I use Rydberg units, with lengths in Bohr radii a₀, energies in Ry, ħ = 1 and the electron mass equal to 1/2, so that the wave equation is −∇²ψ + Vψ = Eψ. The crystal has one atom in each primitive cell of volume Ω. Its potential is a muffin tin: real, local and spherical inside non-overlapping spheres of radius R, and zero between them. I measure E from this zero and take E = κ² > 0.

For a Bloch vector k, K₁ and K₂ stand for any two of the vectors k + G, with G in the reciprocal lattice. The angle between them is θ, and q = |K₁ − K₂|. In squares and in arguments of Bessel functions, K means the length. I call a wave on the energy shell when its length is κ.

The spherical Bessel and Neumann functions are j_l and n_l, with n₀(x) = −cos x/x and the Wronskian j_l n_l′ − j_l′ n_l = 1/x². A prime is a derivative with respect to the argument, P_l is a Legendre polynomial, and Σ runs over l ≥ 0. With u_l(r) the regular radial solution in the sphere at energy E, I define

L_l = u_l′(R)/u_l(R),  D_l = κ j_l′(κR)/j_l(κR),

and assume that u_l(R) and j_l(κR) are nonzero for every l. I want secular matrices of the form

M₁₂ = (K₁² − E) δ₁₂ + Γ₁₂.  (1)

A band energy is an E at which M has a null vector. For a local potential in a plane-wave basis, Γ₁₂ is the Fourier coefficient of the potential, so I read any Γ in (1) as a pseudopotential form factor.

Problem 1. For the plane waves e₁ = exp(iK₁·r) and e₂ = exp(iK₂·r), find the overlap of their l-th partial waves on the sphere, and the integral of e₁*e₂ over its interior.

Solution. I expand each wave as

exp(iK·r) = Σ (2l+1) iˡ j_l(Kr) P_l(cos γ),

where γ is the angle between K and r. By the addition theorem, the integral of P_l(cos γ₁) P_m(cos γ₂) over the directions of r is 4π P_l(cos θ)/(2l+1) for m = l and zero otherwise. Different partial waves are therefore orthogonal, and the l-th ones have the surface integral 4πR² w_l, where

w_l = (2l+1) P_l(cos θ) j_l(K₁R) j_l(K₂R).  (2)

The directional average of e₁*e₂ is j₀(qr), so its integral over the interior is

4π ∫₀ᴿ r² j₀(qr) dr = 4πR² j₁(qR)/q.  (3)

At q = 0 the quotient j₁(qR)/q takes its limit R/3.

Problem 2. Derive Γ for augmented plane waves (APW).

Solution. I take φ = exp(iK·r) between the spheres and

φ = Σ (2l+1) iˡ j_l(KR) [u_l(r)/u_l(R)] P_l(cos γ)

inside, which makes φ continuous at R. For continuous Bloch functions I introduce the form

Q(φ₁, φ₂) = ∫ [∇φ₁*·∇φ₂ + (V − E) φ₁*φ₂] d³r,

integrated over the cell. Stationarity of Q(ψ, ψ) gives the wave equation in both regions and continuity of the normal derivative at the sphere. For a linear combination of the φ it gives the secular matrix M₁₂ = Q(φ₁, φ₂)/Ω.

The region between the spheres is the cell minus the sphere. By (3) it contributes

(K₁·K₂ − E) [Ω δ₁₂ − 4πR² j₁(qR)/q].

Inside the sphere φ₂ solves the wave equation, so Green's theorem reduces that part of Q to the surface integral of φ₁* ∂φ₂/∂r. The radial derivative multiplies each partial wave by L_l, and Problem 1 gives 4πR² Σ w_l L_l. Adding the two parts and dividing by Ω, I obtain (1) with

Γᴬ₁₂ = (4πR²/Ω) [−(K₁·K₂ − E) j₁(qR)/q + Σ w_l L_l].  (4)

Problem 3. Replace the potential in each sphere by a shell potential W = Σ λ_l δ(r − R) Π_l, where Π_l projects on angular momentum l about the centre. Choose the λ_l so that the solutions between the spheres are unchanged at energy E, and find Γ in plain plane waves.

Solution. Between the spheres a solution is determined by the free wave equation, the Bloch condition and the requirement that each partial wave have the logarithmic derivative L_l at R. I therefore have to reproduce the L_l.

Inside the shell the potential is zero, so the regular solution is j_l(κr), with logarithmic derivative D_l at R. Integrating the radial equation across the shell shows that the radial derivative jumps by λ_l times the value of the function. Just outside, the logarithmic derivative is thus D_l + λ_l, and I need

λ_l = L_l − D_l.  (5)

With this choice, E is a band energy of the shell crystal at k if and only if it is one of the muffin-tin crystal. The matrix element of W between e₁ and e₂, divided by Ω, follows from Problem 1:

Γᶻ₁₂ = (4πR²/Ω) Σ w_l [L_l − κ j_l′(κR)/j_l(κR)].  (6)

This is the KKR-Ziman form. For V = 0 I have u_l = j_l(κr) and L_l = D_l, so Γᶻ vanishes for every pair of waves, on or off the energy shell.

Problem 4. Express the bracket in (6) through phase shifts.

Solution. I define η_l by continuing u_l outside a single sphere as a multiple of

j_l(κr) cos η_l − n_l(κr) sin η_l.

With all Bessel and Neumann functions taken at κR, matching gives

L_l = κ (j_l′ cos η_l − n_l′ sin η_l)/(j_l cos η_l − n_l sin η_l).

When I subtract κ j_l′/j_l over a common denominator, the cosine terms of the numerator cancel:

λ_l = −κ (j_l n_l′ − j_l′ n_l) sin η_l / [j_l (j_l cos η_l − n_l sin η_l)].

The Wronskian is 1/(κR)², so

λ_l = −1/[κR² j_l² (cot η_l − n_l/j_l)].  (7)

I abbreviate t_l = 1/(cot η_l − n_l/j_l), with t_l = 0 when sin η_l = 0. Then (6) becomes

Γᶻ₁₂ = −(4π/κΩ) Σ (2l+1) t_l P_l(cos θ) j_l(K₁R) j_l(K₂R)/j_l(κR)².  (8)

A partial wave with zero phase shift drops out of (8). It stays in the APW sum (4), with L_l = D_l.

Problem 5. Find the difference Γ⁰ = Γᴬ − Γᶻ and show that it vanishes when either wave is on the energy shell.

Solution. The L_l cancel between (4) and (6), leaving

Γ⁰₁₂ = (4πR²/Ω) [−(K₁·K₂ − E) j₁(qR)/q + Σ w_l D_l].  (9)

At given E this does not contain V. It is the APW form factor of the empty lattice, so I can analyse it with V = 0.

Inside the sphere I write φ = e + χ, where e is the plane wave. The correction χ is zero on the surface, and since φ solves the free equation,

(−∇² − E) χ = −(K² − E) e.

Let Q_s be the part of Q that comes from the sphere. The plain plane waves give Ω(K₁² − E) δ₁₂ over the whole cell and agree with the φ between the spheres. Hence

Ω Γ⁰₁₂ = Q_s(φ₁, φ₂) − Q_s(e₁, e₂) = Q_s(φ₁, χ₂) + Q_s(χ₁, e₂).

I apply Green's theorem to both terms, moving the derivatives off χ. The surface terms vanish with χ. The first term is then zero, because φ₁ solves the free equation, and the second is (K₂² − E) ∫ χ₁*e₂ d³r. In partial waves this reads

Γ⁰₁₂ = (4π/Ω)(K₂² − E) Σ (2l+1) P_l(cos θ) ∫₀ᴿ r² χ_l(r) j_l(K₂r) dr,  (10)

where χ_l(r) = j_l(K₁R) j_l(κr)/j_l(κR) − j_l(K₁r).

Now let S be the inverse of −∇² − E in the sphere with zero boundary values. Its eigenvalues are 1/(p² − E), where pR is a positive zero of some j_l. It exists because j_l(κR) ≠ 0, and it is Hermitian. Substituting χ₁ = −(K₁² − E) S e₁, I find

Γ⁰₁₂ = −(K₁² − E)(K₂² − E) g₁₂,  g₁₂ = (1/Ω) ∫ e₁* S e₂ d³r,  (11)

with the integral over the sphere. Thus Γᴬ = Γᶻ if either wave is on the energy shell.

The smallest positive zero of any j_l is π. For κR < π, S is therefore positive definite, and a diagonal element Γ⁰₁₁ is strictly negative off the shell. The APW form factor thus survives at V = 0. The empty lattice still has its free-electron bands: at E = K₁², (11) makes the whole row and column of K₁ in M vanish.

Problem 6. Put both waves on the energy shell, and show that to first order in V the form factor is the Fourier coefficient of the potential.

Solution. For K₁ = K₂ = κ in length, Γ⁰ vanishes and the Bessel functions in (8) cancel:

Γᴬ₁₂ = Γᶻ₁₂ = −(4π/κΩ) Σ (2l+1) t_l P_l(cos θ).  (12)

To expand in V, I multiply the radial equation for u_l by j_l(κr), multiply the free one by u_l, subtract, and integrate with weight r² from 0 to R. This gives

R² j_l(κR) u_l(R) λ_l = ∫₀ᴿ r² j_l(κr) V(r) u_l(r) dr.

To first order I replace u_l by j_l(κr). I insert the resulting λ_l in (6) and use the addition theorem Σ (2l+1) P_l(cos θ) j_l(κr)² = j₀(qr), where q = 2κ sin(θ/2). The result is

Γ₁₂ = (4π/Ω) ∫₀ᴿ r² V(r) j₀(qr) dr,

which is the Fourier coefficient of the muffin-tin potential at wave number q.

Problem 7. A metal has N conduction electrons per atom and the free-electron Fermi radius k_F. Define a single form factor V(G) for each reciprocal lattice vector with 0 < G ≤ 2k_F.

Solution. I take two waves of equal length K that differ by G, with G/2 ≤ K. Their angle obeys cos θ = 1 − (G/K)²/2. Both forms of Γ are real, symmetric and fixed by the lengths, θ and E, so Γ₁₁ = Γ₂₂. With the basis restricted to these two waves, det M = 0 gives

E = K² + Γ₁₁ ± Γ₁₂,

each Γ being evaluated at the root in question. In this equation Γ₁₂ takes the place that the Fourier coefficient V(G) has for a local potential.

Since Γ₁₂ depends on K and E, I need a convention for both. I set K equal to the free-electron Fermi radius k_F = (3π²N/Ω)^(1/3), and I fix E by the one-wave equation E = k_F² + Γᶻ₁₁. With

A_l = −(4π/κΩ)(2l+1) t_l [j_l(k_F R)/j_l(κR)]²,  (13)

and P_l(1) = 1, that equation is

κ² = k_F² + Σ A_l.  (14)

At this energy, and with cos θ = 1 − G²/(2k_F²), the two form factors are

Vᶻ(G) = Σ A_l P_l(cos θ),  Vᴬ(G) = Vᶻ(G) − (Σ A_l)² g₁₂.  (15)

The second relation is (11) with k_F² − E = −Σ A_l. A nonzero mean shift Σ A_l puts the Fermi sphere off the energy shell and so allows the two forms to differ.

Problem 8. Find V(111) and V(200) for a model of aluminium as a wiring metal. Assume an fcc lattice with a = 4.0 Å, N = 3 and touching spheres. At the energy of (14), assume the phase shifts η₀ = 0.3, η₁ = 0.4 and η₂ = 0.05 in radians, and zero for l ≥ 3. All these are assumed parameters, so the results are the model's.

Solution. The geometry gives Ω = a³/4 = 108.0 a₀³ and R = a√2/4 = 2.672 a₀. Then k_F = 0.9370 a₀⁻¹, k_F R = 2.504 and k_F² = 0.878 Ry.

I solve (14) in the interval 2 < κR < k_F R and find κR = 2.204, or E = 0.680 Ry above the muffin-tin zero. The mean shift is Σ A_l = −0.198 Ry. Because κR < π, no j_l(κR) is zero, as I assumed. The three scattering channels give

l = 0: t₀ = 0.400, A₀ = -0.324 eV
l = 1: t₁ = 0.342, A₁ = -1.803 eV
l = 2: t₂ = 0.0442, A₂ = -0.565 eV

For (111), G = 2π√3/a, so cos θ = −0.180 and P₂ = −0.451. The s, p and d terms of (15) are -0.324, 0.325 and 0.255 eV. The s and p terms cancel to within a tenth of the d term, which therefore sets the sum.

For (200), G = 4π/a, so cos θ = −0.574 and P₂ = −0.00589. The three terms are -0.324, 1.035 and 0.003 eV. Here the d term is less than a hundredth of the sum, and the p term outweighs the s term.

For the APW values I evaluate (4) at the same energy, with the L_l of Problem 4 and the sum carried to l = 8. Independently, the radial integrals (10), carried to the same l, give Γ⁰ = -0.130 eV for (111) and -0.110 eV for (200). These equal the differences between the two sets of form factors:

KKR-Ziman: V(111) = 0.256 eV, V(200) = 0.714 eV
APW: V(111) = 0.126 eV, V(200) = 0.604 eV

In both forms the model has 0 < V(111) < V(200). Each APW value lies below its KKR-Ziman partner, although both come from the same phase shifts at the same energy, and the difference is the off-shell empty-lattice term (11).

Where does the choice between the two forms matter most? I plot Vᶻ, Vᴬ and their difference Γ⁰ against G/k_F, treating G as continuous with both waves of length k_F and E = 0.680 Ry held fixed, and mark the values for (111) at G/k_F = 1.54 and for (200) at 1.77. The difference is negative throughout and small beside the mean shift of −2.69 eV from which Vᶻ starts, but (111) lies just beyond the zeros of both form factors, so there it is about half of Vᶻ.

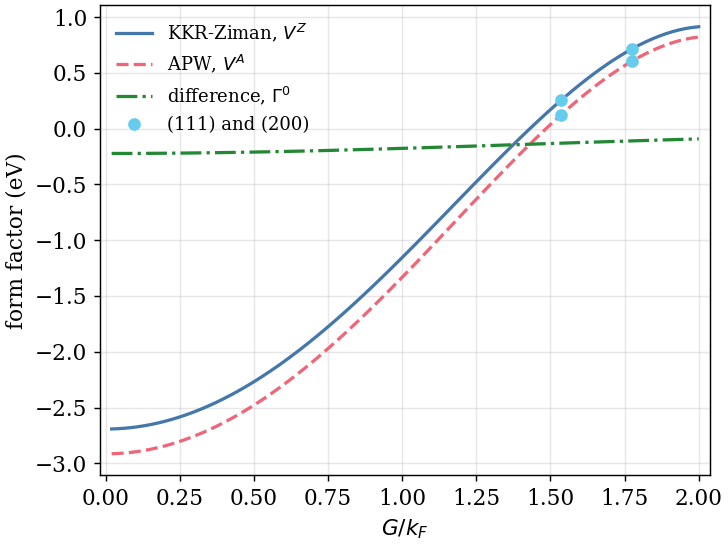

